# Quarter-power flattening of a reflowed glass step: comments in the margin

**Premises and conventions.** A film of liquid glass lies on a rigid, flat substrate at $z=0$, and nothing depends on the second horizontal direction. The glass is Newtonian and incompressible, with constant viscosity $\eta$ and surface tension $\gamma$. It sticks to the substrate. Inertia and gravity are left out, and the gas above exerts a uniform pressure, set to zero, and no shear. The thickness is $H(x,t)=h+u(x,t)$, with $u\to-d/2$ far to the left and $u\to+d/2$ far to the right. The step height satisfies $d\ll h$, and all results are of first order in $d$. Time $t$ counts from the start of the anneal. Two abbreviations recur:

$$B=\frac{\gamma h^3}{3\eta},\qquad \ell(t)=(Bt)^{1/4}.$$

## Comment 1. Where the 3 in $B$ comes from

**Problem.** Let the surface slope be small and let $H$ vary over lengths much greater than $h$. Derive the equation of motion of $u$.

**Solution.** Under these premises the pressure $p$ is uniform across the film, and the horizontal velocity $U$ obeys $\eta\,U_{zz}=p_x$. With $U=0$ at $z=0$ and $U_z=0$ at $z=H$,

$$U=-\frac{p_x}{\eta}\left(Hz-\frac{z^2}{2}\right),\qquad Q=\int_0^H U\,dz=-\frac{H^3}{3\eta}\,p_x .$$

The 3 is therefore the product of one sticking wall and one shear-free surface. Surface tension raises the pressure under a hump, so $p=-\gamma H_{xx}$ and $Q=\gamma H^3H_{xxx}/(3\eta)$. Conservation of volume, $H_t=-Q_x$, gives

$$H_t=-\frac{\gamma}{3\eta}\,\partial_x\!\left(H^3H_{xxx}\right).$$

Since $H_{xxx}=u_{xxx}$ is already of first order, $H^3$ may be replaced by $h^3$:

$$u_t=-B\,u_{xxxx}.$$

A ripple $\cos kx$ thus decays at the rate $Bk^4$. Doubling its wavelength divides that rate by $2^4=16$.

## Comment 2. Why the slope is solved for first

**Problem.** At $t=0$ the surface is a sharp step, $u=-d/2$ for $x<0$ and $u=+d/2$ for $x>0$. Find the profile and its slope at the centre, and show that the centre is the steepest point.

**Solution.** The step does not vanish at infinity, but its slope $s=u_x$ does. Differentiating the equation of motion shows that $s$ obeys the same equation, with $s(x,0)=d\,\delta(x)$. Every wavenumber is present in $\delta(x)$ with equal weight, and each decays at its own rate:

$$s(x,t)=\frac{d}{\pi}\int_0^\infty \cos(kx)\,e^{-Btk^4}\,dk .$$

Put $k=\kappa/\ell$ and $\xi=x/\ell$, and integrate from $x=0$, where $u=0$ because $u$ is odd:

$$u=d\,F(\xi),\qquad F(\xi)=\frac1\pi\int_0^\infty\frac{\sin\kappa\xi}{\kappa}\,e^{-\kappa^4}\,d\kappa .$$

The profile depends on $x$ and $t$ through $x/\ell$ alone, which is what self-similar means here. For $\xi\to\infty$ the integral tends to $\int_0^\infty(\sin y/y)\,dy=\pi/2$, so $F\to 1/2$, as the upper level requires.

At the centre the cosine equals 1. The substitution $y=\kappa^4$ gives

$$\int_0^\infty e^{-\kappa^4}d\kappa=\tfrac14\,\Gamma(\tfrac14)=\Gamma(\tfrac54),$$

and hence

$$\boxed{S_0(t)=s(0,t)=\frac{d\,\Gamma(5/4)}{\pi\,(Bt)^{1/4}}}$$

Because $|\cos kx|\le1$, the integral for $s$ also gives $|s(x,t)|\le s(0,t)$. The centre is the steepest point.

## Comment 3. Sixteen times, counted from when?

**Problem.** The centre slope is $S_0(t_1)$ after an anneal of length $t_1$. How much more annealing halves it?

**Solution.** The condition $S_0(t_2)=S_0(t_1)/2$ reads $(t_2/t_1)^{1/4}=2$, so $t_2=16\,t_1$. This is the total time from the sharp step. The additional time is $15\,t_1$. Over the same interval $\ell$ doubles, and the product $S_0\ell=d\,\Gamma(5/4)/\pi$ stays fixed.

## Comment 4. The flattened step has a rim

**Problem.** Show that the relaxing surface rises above its upper level somewhere, and locate a crest.

**Solution.** The Fourier transform of $s$ is

$$\hat s(k)=d\,e^{-Btk^4}=d\,(1-Btk^4+\dots).$$

It has no term in $k^2$, so $\int_{-\infty}^{\infty}x^2s\,dx=-\hat s''(0)=0$. For $x>0$ let $v=d/2-u$ be the depth below the upper level. Since $\hat s$ is smooth and falls off faster than any power, so do $s$ and $v$. Integration by parts with $v_x=-s$ and the evenness of $s$ give

$$\int_0^\infty x\,v\,dx=\frac12\int_0^\infty x^2s\,dx=0 .$$

Now $v=d/2>0$ at $x=0$, so $v$ must be negative elsewhere: the surface overshoots. As $u$ is odd, a matching trough lies below the lower level.

A crest sits where $s$ falls through zero. Expanding the cosine and integrating term by term turns this condition into

$$\sum_{n=0}^{\infty}\frac{(-1)^n\,\xi^{2n}}{(2n)!}\,\frac{\Gamma\!\left(\frac{2n+1}{4}\right)}{4}=0 ,$$

with a root at $\xi_r=$ 3.45. There the surface stands $F(\xi_r)-\tfrac12=$ 0.0522 step heights above the upper level. This fraction does not change with time, while the crest moves outward as $\xi_r\ell$.

## Comment 5. A sharp edge is not a long wave

**Problem.** Comment 1 assumed variations that are long compared with $h$, and a sharp edge violates this. Find the decay rate $\sigma(k)$ of a small ripple of any wavelength.

**Solution.** Let the surface be $u=a(t)\cos kx$, and put $Z=kz$ and $q=kh$. Write the vertical velocity as $V=W(Z)\cos kx$. Incompressibility then gives $U=-W'(Z)\sin kx$, where a prime means $d/dZ$. Eliminating the pressure from the Stokes equations leaves $W''''-2W''+W=0$. The solutions with $W=W'=0$ at the substrate are

$$W=A\,Z\sinh Z+C\,(\sinh Z-Z\cosh Z).$$

To first order the surface conditions are imposed at $Z=q$.

*No shear.* $U_z+V_x=0$ means $W''+W=0$, or $A(\cosh q+q\sinh q)=C\,q\cosh q$. Up to a common factor $N$,

$$A=N\,q\cosh q,\qquad C=N(\cosh q+q\sinh q).$$

*Normal stress.* The horizontal Stokes equation gives $p=\eta k\,(W'''-W')\cos kx$. The balance $p-2\eta V_z=-\gamma u_{xx}$ becomes

$$\eta\,(W'''-3W')=\gamma k\,a .$$

*Motion of the surface.* $\dot a=W(q)$.

Inserting $A$ and $C$ gives, at $Z=q$,

$$W=N(\sinh q\cosh q-q),\qquad W'''-3W'=-2N(\cosh^2q+q^2).$$

The rate $\sigma=-\dot a/a$ follows:

$$\sigma(k)=\frac{\gamma k}{2\eta}\,\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}=Bk^4g(q),\qquad g(q)=\frac{3}{2q^3}\,\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}.$$

For small $q$, $g=1-\tfrac95q^2+\dots$, so the law $Bk^4$ of Comment 1 returns for long waves. The negative correction means that a film of finite thickness smooths them more slowly than $Bk^4$.

## Comment 6. Why the quarter power survives the edge

**Problem.** Start from a ramp of height $d$ and width $b$, with $d\ll b$ so that the slope is small from the outset. Show that the centre slope tends to $S_0(t)$ at late times, and find the leading correction.

**Solution.** The initial slope is $d/b$ for $|x|<b/2$ and zero outside. Its transform is $d\,\sin(kb/2)/(kb/2)$. With $k=\kappa/\ell$, $\rho=h/\ell$ and $\beta=b/\ell$, the centre slope is

$$S(t)=\frac{d}{\pi\ell}\int_0^\infty\frac{\sin(\kappa\beta/2)}{\kappa\beta/2}\,e^{-\kappa^4g(\kappa\rho)}\,d\kappa .$$

As $t$ grows, $\rho$ and $\beta$ tend to zero, and the integrand tends to $e^{-\kappa^4}$ at each $\kappa$. The limit may be taken under the integral for this reason: $g$ is positive and continuous, with $g(0)=1$ and $g\to 3/(2q^3)$ at large $q$. Hence $g(q)\ge c/(1+q^3)$ for some constant $c>0$. For $\rho\le1$ the integrand is then bounded by $\exp[-c\kappa^4/(1+\kappa^3)]$, which is integrable and independent of $t$. By dominated convergence $S/S_0\to1$.

For the correction, expand to second order in $\rho$ and $\beta$:

$$\frac{\sin(\kappa\beta/2)}{\kappa\beta/2}\,e^{-\kappa^4g(\kappa\rho)}=e^{-\kappa^4}\left(1+\tfrac95\rho^2\kappa^6-\tfrac1{24}\beta^2\kappa^2+\dots\right).$$

With $\int_0^\infty\kappa^6e^{-\kappa^4}d\kappa=\tfrac14\Gamma(\tfrac74)$ and $\int_0^\infty\kappa^2e^{-\kappa^4}d\kappa=\tfrac14\Gamma(\tfrac34)$,

$$\frac{S}{S_0}=1+\frac{9\,\Gamma(7/4)}{20\,\Gamma(5/4)}\,\frac{h^2}{\ell^2}-\frac{\Gamma(3/4)}{96\,\Gamma(5/4)}\,\frac{b^2}{\ell^2}+\dots$$

The coefficients are 0.456 for the thickness and 0.0141 for the ramp width. Both corrections fade as $t^{-1/2}$. The quarter-power law is thus the late-time law of a small step, whatever the width of the ramp it started from.

## Comment 7. Phosphosilicate glass at reflow temperature

**Problem.** A model film stands for phosphosilicate glass with 8 percent phosphorus by weight at 1000 °C. Composition and temperature enter through two assumed parameters, $\gamma=$ 0.3 N/m and $\eta=$ 10⁷ Pa s. The film is 500 nm thick. Its surface carries a ramp of height 50 nm and width 500 nm, with an initial slope of 0.100. Find the centre slope after $t_1=$ 1800 s and after $16\,t_1$, and test the factor of two.

**Solution.** The parameters give

$$B=\frac{\gamma h^3}{3\eta}=\text{1.25 × 10⁻²⁷}\ \text{m}^4/\text{s}.$$

The quarter-power slope $S_0$ follows from Comment 2, and the slope $S$ with finite thickness and ramp width from the integral in Comment 6:

| Anneal time (s) | $\ell$ (nm) | $h/\ell$ | $S_0$ | $S$ |
|---|---|---|---|---|
| 1800 | 1220 | 0.408 | 0.0118 | 0.0127 |
| 28800 | 2450 | 0.204 | 0.00589 | 0.00600 |

The quarter-power law halves the slope between the two rows, at the cost of 27000 s of additional annealing. The integral gives a steeper surface than $S_0$ in both rows, by 7.56 percent at $t_1$ and by 1.86 percent at $16\,t_1$.

Because this excess shrinks between the rows, $S$ falls by a factor of 2.11, which is more than two. As $S$ varies continuously with time, it reaches half its value at $t_1$ before $16\,t_1$. The factor sixteen belongs to the late-time limit $\ell\gg h,b$.

How does the centre slope of the ramp come to follow the quarter-power law? The plot shows $S$ and $S_0$ against anneal time for the model film, with $h=$ 500 nm, $b=$ 500 nm, $d=$ 50 nm, $\gamma=$ 0.3 N/m and $\eta=$ 10⁷ Pa s held fixed. At the shortest times shown $S$ lies well above $S_0$ but below the initial slope $d/b$, and the two curves draw together as the anneal goes on.

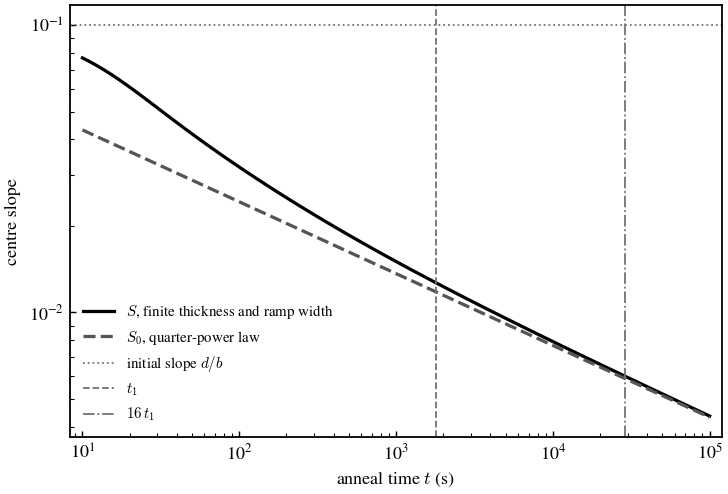

In that limit Comment 4 also fixes the rim. Evaluated at $16\,t_1$, its formulas put the crest 8460 nm from the centre and 2.61 nm above the upper level. The values of $B$, $\ell$, $h/\ell$, $S_0$ and $S$, and the crest's distance from the centre, rest on the assumed $\gamma$ and $\eta$ and are those of the model film.